# Rayleigh cross sections of a small sphere

In the limit of small radius at fixed wavelength and refractive index, a dielectric sphere responds to light at leading order as a single oscillating electric dipole, and both its scattering and its absorption follow from the field inside it. At each **Predict** prompt, work out an answer before reading on.

## Premises and conventions

1. A homogeneous, isotropic sphere of radius $a$ is centred at the origin of an unbounded, lossless host. Both media are nonmagnetic, with a linear and local response. The host has real refractive index $n_h$ and permittivity $\varepsilon=\varepsilon_0n_h^2$. Units are SI.
2. Fields are the real parts of complex amplitudes times $e^{-i\omega t}$. The sphere has permittivity $\varepsilon m^2$, where $m$ is its complex refractive index relative to the host. We take a passive dielectric, with $\operatorname{Re}m^2>0$ and $\operatorname{Im}m^2\ge0$.
3. The incident wave is $E_0\hat{\mathbf e}\,e^{ikz}$, with $E_0$ real and $\hat{\mathbf e}$ a real unit vector perpendicular to the $z$ axis. The wavenumber in the host is $k=\omega\sqrt{\mu_0\varepsilon}=2\pi n_h/\lambda$, where $\lambda$ is the vacuum wavelength.
4. The size parameter $x=ka$ satisfies $x\ll1$ and $|m|x\ll1$. We seek the leading term of each cross section as $x\to0$ at fixed $m$.

With the host impedance $Z=\sqrt{\mu_0/\varepsilon}$, the time-averaged incident intensity is

$$I_0=\frac{E_0^2}{2Z}=\frac{\varepsilon\omega}{2k}E_0^2 .$$

The cross sections $C_{\rm sca}$ and $C_{\rm abs}$ are the time-averaged scattered and absorbed powers divided by $I_0$.

## Step 1. Simplify the field near the sphere

> **Predict.** If lengths are measured in units of $a$, what remains of Maxwell's equations as $x\to0$?

Inside the sphere the curl equations are $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon m^2\mathbf E$. Put $\tilde\nabla=a\nabla$ and use $\omega\mu_0=kZ$ and $\omega\varepsilon=k/Z$:

$$\tilde\nabla\times\mathbf E=ix\,(Z\mathbf H),\qquad \tilde\nabla\times(Z\mathbf H)=-ixm^2\,\mathbf E .$$

Outside, the same equations hold with $m=1$. The divergence of the second equation gives $\nabla\cdot\mathbf E=0$ in each medium. Eliminating $\mathbf H$ then gives $\tilde\nabla^2\mathbf E=-(mx)^2\mathbf E$ inside and $\tilde\nabla^2\mathbf E=-x^2\mathbf E$ outside, which displays the two small parameters of premise 4.

At leading order the curl of $\mathbf E$ vanishes, so $\mathbf E=-\nabla\Phi$ with $\nabla^2\Phi=0$ in each medium. The incident phase factor $e^{ikz}$ tends to 1 for $r\ll1/k$. We are left with the electrostatic problem of a sphere in the uniform field $E_0\hat{\mathbf e}$.

## Step 2. Solve the electrostatic problem

> **Predict.** The applied potential has the angular form of the first Legendre polynomial. Can it excite any other Legendre term?

Let $\gamma$ be the angle between $\mathbf r$ and $\hat{\mathbf e}$. The problem is symmetric about $\hat{\mathbf e}$. The potential must be finite at the centre and approach the applied potential for $r\gg a$, so

$$\Phi_{\rm in}=\sum_{l\ge0} f_l\,r^lP_l(\cos\gamma),\qquad \Phi_{\rm out}=-E_0r\cos\gamma+\sum_{l\ge0}\frac{g_l}{r^{l+1}}P_l(\cos\gamma).$$

Continuity of the tangential electric field and of the normal displacement at $r=a$ requires

$$\Phi_{\rm in}=\Phi_{\rm out},\qquad m^2\,\partial_r\Phi_{\rm in}=\partial_r\Phi_{\rm out}.$$

The Legendre polynomials $P_l$ are orthogonal, so these conditions hold for each $l$ separately. For $l\ne1$ the first gives $g_l=f_la^{2l+1}$, and the second becomes $(lm^2+l+1)f_l=0$. The bracket has a positive real part by premise 2, so $f_l=g_l=0$: no other term is excited.

For $l=1$ the conditions read

$$f_1=-E_0+\frac{g_1}{a^3},\qquad m^2f_1=-E_0-\frac{2g_1}{a^3}.$$

Adding twice the first equation to the second gives $f_1=-3E_0/(m^2+2)$. Substituting back gives $g_1=a^3\beta E_0$, where

$$\beta\equiv\frac{m^2-1}{m^2+2}=1-\frac{3}{m^2+2}. \tag{1}$$

Since $\Phi_{\rm in}=f_1\,\hat{\mathbf e}\cdot\mathbf r$, the internal field is uniform:

$$\mathbf E_{\rm in}=\frac{3E_0}{m^2+2}\,\hat{\mathbf e}. \tag{2}$$

A dipole of moment $p$ along $\hat{\mathbf e}$ has the potential $p\cos\gamma/(4\pi\varepsilon r^2)$ in the host. Comparison with the $g_1$ term identifies the induced moment:

$$\mathbf p=4\pi\varepsilon a^3\beta E_0\,\hat{\mathbf e}. \tag{3}$$

## Step 3. Let the dipole radiate

> **Predict.** The scattered field far away is proportional to $a^3E_0/r$. Which power of $k$ makes the dimensions right?

Return to the full Maxwell equations and write Ampère's law everywhere as $\nabla\times\mathbf H=-i\omega\varepsilon\mathbf E+\mathbf J$. The excess current density is $\mathbf J=-i\omega\varepsilon(m^2-1)\mathbf E$ inside the sphere and zero outside. The scattered wave is the outgoing wave that this current drives in the uniform host. By (2) and (3),

$$\int\mathbf J\,d^3r'=-i\omega\varepsilon(m^2-1)\,\frac{4\pi a^3}{3}\,\mathbf E_{\rm in}=-i\omega\mathbf p .$$

The retarded vector potential in the Lorenz gauge is

$$\mathbf A(\mathbf r)=\frac{\mu_0}{4\pi}\int\mathbf J(\mathbf r')\,\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,d^3r' .$$

For $r\gg a$ we have $|\mathbf r-\mathbf r'|\simeq r-\hat{\mathbf r}\cdot\mathbf r'$. The phase $k\,\hat{\mathbf r}\cdot\mathbf r'$ is at most $x$ in magnitude, so at leading order all parts of the sphere radiate in phase:

$$\mathbf A=-\frac{i\omega\mu_0}{4\pi}\,\mathbf p\,\frac{e^{ikr}}{r}.$$

For $kr\gg1$, the terms that fall as $1/r$ are obtained by replacing $\nabla$ with $ik\hat{\mathbf r}$. Thus $\mathbf H_s=(ik/\mu_0)\,\hat{\mathbf r}\times\mathbf A$ and $\mathbf E_s=Z\,\mathbf H_s\times\hat{\mathbf r}$. Using $\omega^2\mu_0=k^2/\varepsilon$,

$$\mathbf E_s=\frac{k^2}{4\pi\varepsilon}\frac{e^{ikr}}{r}\,(\hat{\mathbf r}\times\mathbf p)\times\hat{\mathbf r}=k^2a^3\beta E_0\,\frac{e^{ikr}}{r}\left[\hat{\mathbf e}-\hat{\mathbf r}\,(\hat{\mathbf r}\cdot\hat{\mathbf e})\right]. \tag{4}$$

The required power is $k^2$. The scattered intensity is $|\mathbf E_s|^2/(2Z)$, and a solid angle $d\Omega$ subtends the area $r^2d\Omega$. The vector in square brackets has squared length $1-(\hat{\mathbf r}\cdot\hat{\mathbf e})^2$. Dividing the power by $I_0$ therefore gives

$$\frac{dC_{\rm sca}}{d\Omega}=k^4a^6|\beta|^2\left[1-(\hat{\mathbf r}\cdot\hat{\mathbf e})^2\right]. \tag{5}$$

## Step 4. Average over polarization

> **Predict.** By (5), the dipole sends no power along its own axis. How is initially unpolarized light polarized after scattering through a right angle?

Let $\theta$ be the scattering angle, between $\hat{\mathbf z}$ and $\hat{\mathbf r}$. These two directions span the scattering plane. Unpolarized light consists of two mutually incoherent linear polarizations, each of intensity $I_0/2$, which we choose perpendicular and parallel to that plane.

For the perpendicular component $\hat{\mathbf r}\cdot\hat{\mathbf e}=0$, so the bracket in (5) equals 1. For the parallel component $|\hat{\mathbf r}\cdot\hat{\mathbf e}|=\sin\theta$, so it equals $\cos^2\theta$. Incoherent intensities add:

$$\left(\frac{dC_{\rm sca}}{d\Omega}\right)_{\rm unpol}=\frac12\,k^4a^6|\beta|^2\,(1+\cos^2\theta). \tag{6}$$

By (4), the perpendicular component scatters into a field perpendicular to the plane, and the parallel component into a field in the plane. The two scattered fields are thus orthogonal and remain mutually incoherent, with intensities in the ratio $I_\perp:I_\parallel=1:\cos^2\theta$. Their equal parts form unpolarized light, and the excess $I_\perp-I_\parallel$ is linearly polarized. The degree of polarization, the polarized fraction of the total, is

$$P(\theta)=\frac{I_\perp-I_\parallel}{I_\perp+I_\parallel}=\frac{\sin^2\theta}{1+\cos^2\theta}. \tag{7}$$

At $\theta=\pi/2$ the dipole wave is fully polarized perpendicular to the scattering plane. In the forward and backward directions it is unpolarized.

## Step 5. Integrate over directions

> **Predict.** Does the total scattered power depend on whether the incident light is linearly polarized or unpolarized?

For linear polarization the bracket in (5) is $\sin^2\gamma$. With $u=\cos\gamma$,

$$\int\sin^2\gamma\,d\Omega=2\pi\int_{-1}^{1}(1-u^2)\,du=\frac{8\pi}{3}.$$

For unpolarized light, (6) with $u=\cos\theta$ gives $\pi\int_{-1}^1(1+u^2)\,du=8\pi/3$ as well. In both cases

$$\boxed{C_{\rm sca}=\frac{8\pi}{3}\,k^4a^6\left|\frac{m^2-1}{m^2+2}\right|^2} \tag{8}$$

## Step 6. Find the absorbed power

> **Predict.** The internal field (2) does not depend on $a$. How should absorption scale with the radius?

By Poynting's theorem for harmonic fields, the mean power dissipated per unit volume is $\tfrac12\operatorname{Re}(\mathbf J\cdot\mathbf E^*)=\tfrac12\omega\varepsilon\operatorname{Im}(m^2)\,|\mathbf E|^2$. The field is uniform, so we multiply by the volume and divide by $I_0$:

$$C_{\rm abs}=k\operatorname{Im}(m^2)\,\frac{9}{|m^2+2|^2}\,\frac{4\pi a^3}{3}.$$

The second form of (1) gives $\operatorname{Im}\beta=3\operatorname{Im}(m^2)/|m^2+2|^2$. Hence

$$\boxed{C_{\rm abs}=4\pi ka^3\operatorname{Im}\frac{m^2-1}{m^2+2}} \tag{9}$$

Absorption scales as the volume, and scattering as its square.

> **Predict.** The field (2) becomes weak when $|m|$ is large. Which field dropped in Step 1 could then compete with it?

The incident magnetic field $\mathbf H_0$, of magnitude $E_0/Z$, induces the circulating field $\tfrac12 i\omega\mu_0\,\mathbf H_0\times\mathbf r$. This field satisfies Faraday's law and is tangential at the surface, so it builds up no surface charge to screen it. Its magnitude is $kE_0\rho/2$, where $\rho$ is the distance from the axis along $\mathbf H_0$. The volume average of $\rho^2$ is $2a^2/5$, so its mean square is $x^2E_0^2/10$.

The circulating field is odd in $\mathbf r$, so its cross term with (2) integrates to zero. The ratio of its heating to that of (2) is therefore

$$\eta=\frac{x^2E_0^2/10}{9E_0^2/|m^2+2|^2}=\frac{x^2\,|m^2+2|^2}{90}.$$

For using (9) at finite $x$, we add the premise $\eta\ll1$ to premises 1–4.

## Numerical illustration

Consider a model of a silica particle of radius 20 nm in air, lit at vacuum wavelengths of 450 nm and 650 nm. For the air we assume $n_h$ = 1. For the sphere we assume a relative index with real part 1.45 and imaginary part 0.0001 at both wavelengths. The results belong to this model and are not measured properties of silica.

> **Predict.** With $m$ held fixed, by what factor does each cross section grow on going from the longer wavelength to the shorter?

Equation (1) gives $|\beta|^2$ = 0.0722 and $\operatorname{Im}\beta$ = 5.17 × 10⁻⁵. The table lists the three expansion parameters and the leading-order cross sections (8) and (9).

| Quantity | $\lambda$ = 450 nm | $\lambda$ = 650 nm |
|---|---|---|
| $x$ | 0.279 | 0.193 |
| $\lvert m\rvert x$ | 0.405 | 0.280 |
| $\eta$ | 0.0146 | 0.00699 |
| $C_{\rm sca}$ (nm²) | 1.47 | 0.338 |
| $C_{\rm abs}$ (nm²) | 0.0726 | 0.0502 |
| $C_{\rm sca}/\pi a^2$ | 0.00117 | 2.69 × 10⁻⁴ |

At fixed $m$, scattering varies as $\lambda^{-4}$ and grows by a factor of 4.35. Absorption varies as $\lambda^{-1}$ and grows by a factor of 1.44.

Scattering exceeds absorption at both wavelengths for this sphere. Dividing (8) by (9) gives $C_{\rm sca}/C_{\rm abs}=2x^3|\beta|^2/(3\operatorname{Im}\beta)$, so the two are equal at the radius

$$a_*=\frac1k\left(\frac{3\operatorname{Im}\beta}{2|\beta|^2}\right)^{1/3}.$$

This radius is 7.33 nm at the shorter wavelength and 10.6 nm at the longer. A sphere of the same model material with $a<a_*$ absorbs more power than it scatters.

The radius $a$ is varied up to 20 nm in the plot, which shows the cross sections (8) and (9) on a logarithmic scale at $\lambda$ = 450 nm and 650 nm, with $m$ and $n_h$ held at the values above. Scattering grows as $a^6$ and absorption only as $a^3$, so the two curves for each wavelength cross once, at the marked radius $a_*$. The crossing lies at the smaller radius for the shorter wavelength, since $a_*\propto\lambda$ at fixed $m$.

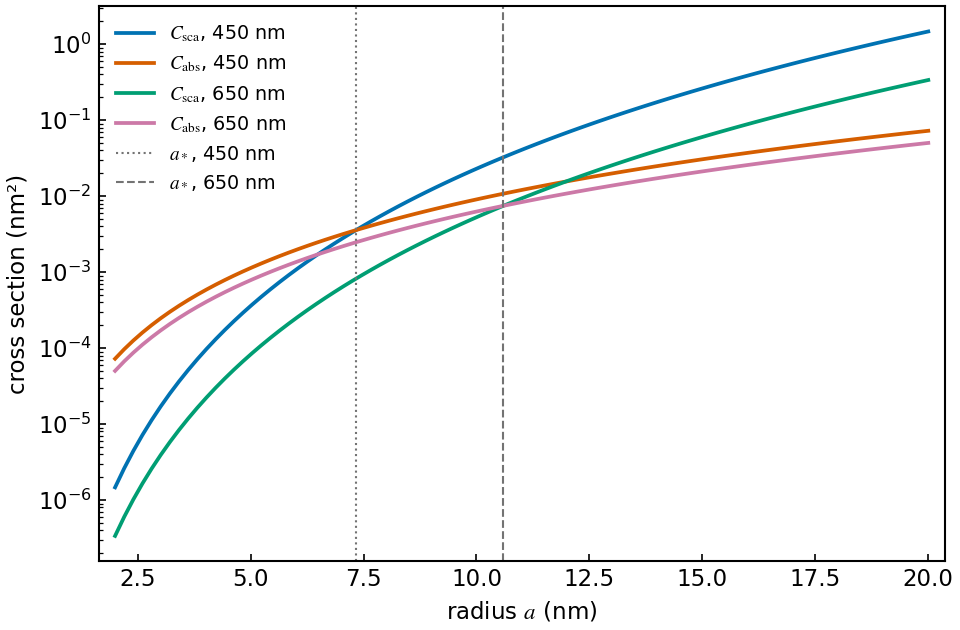

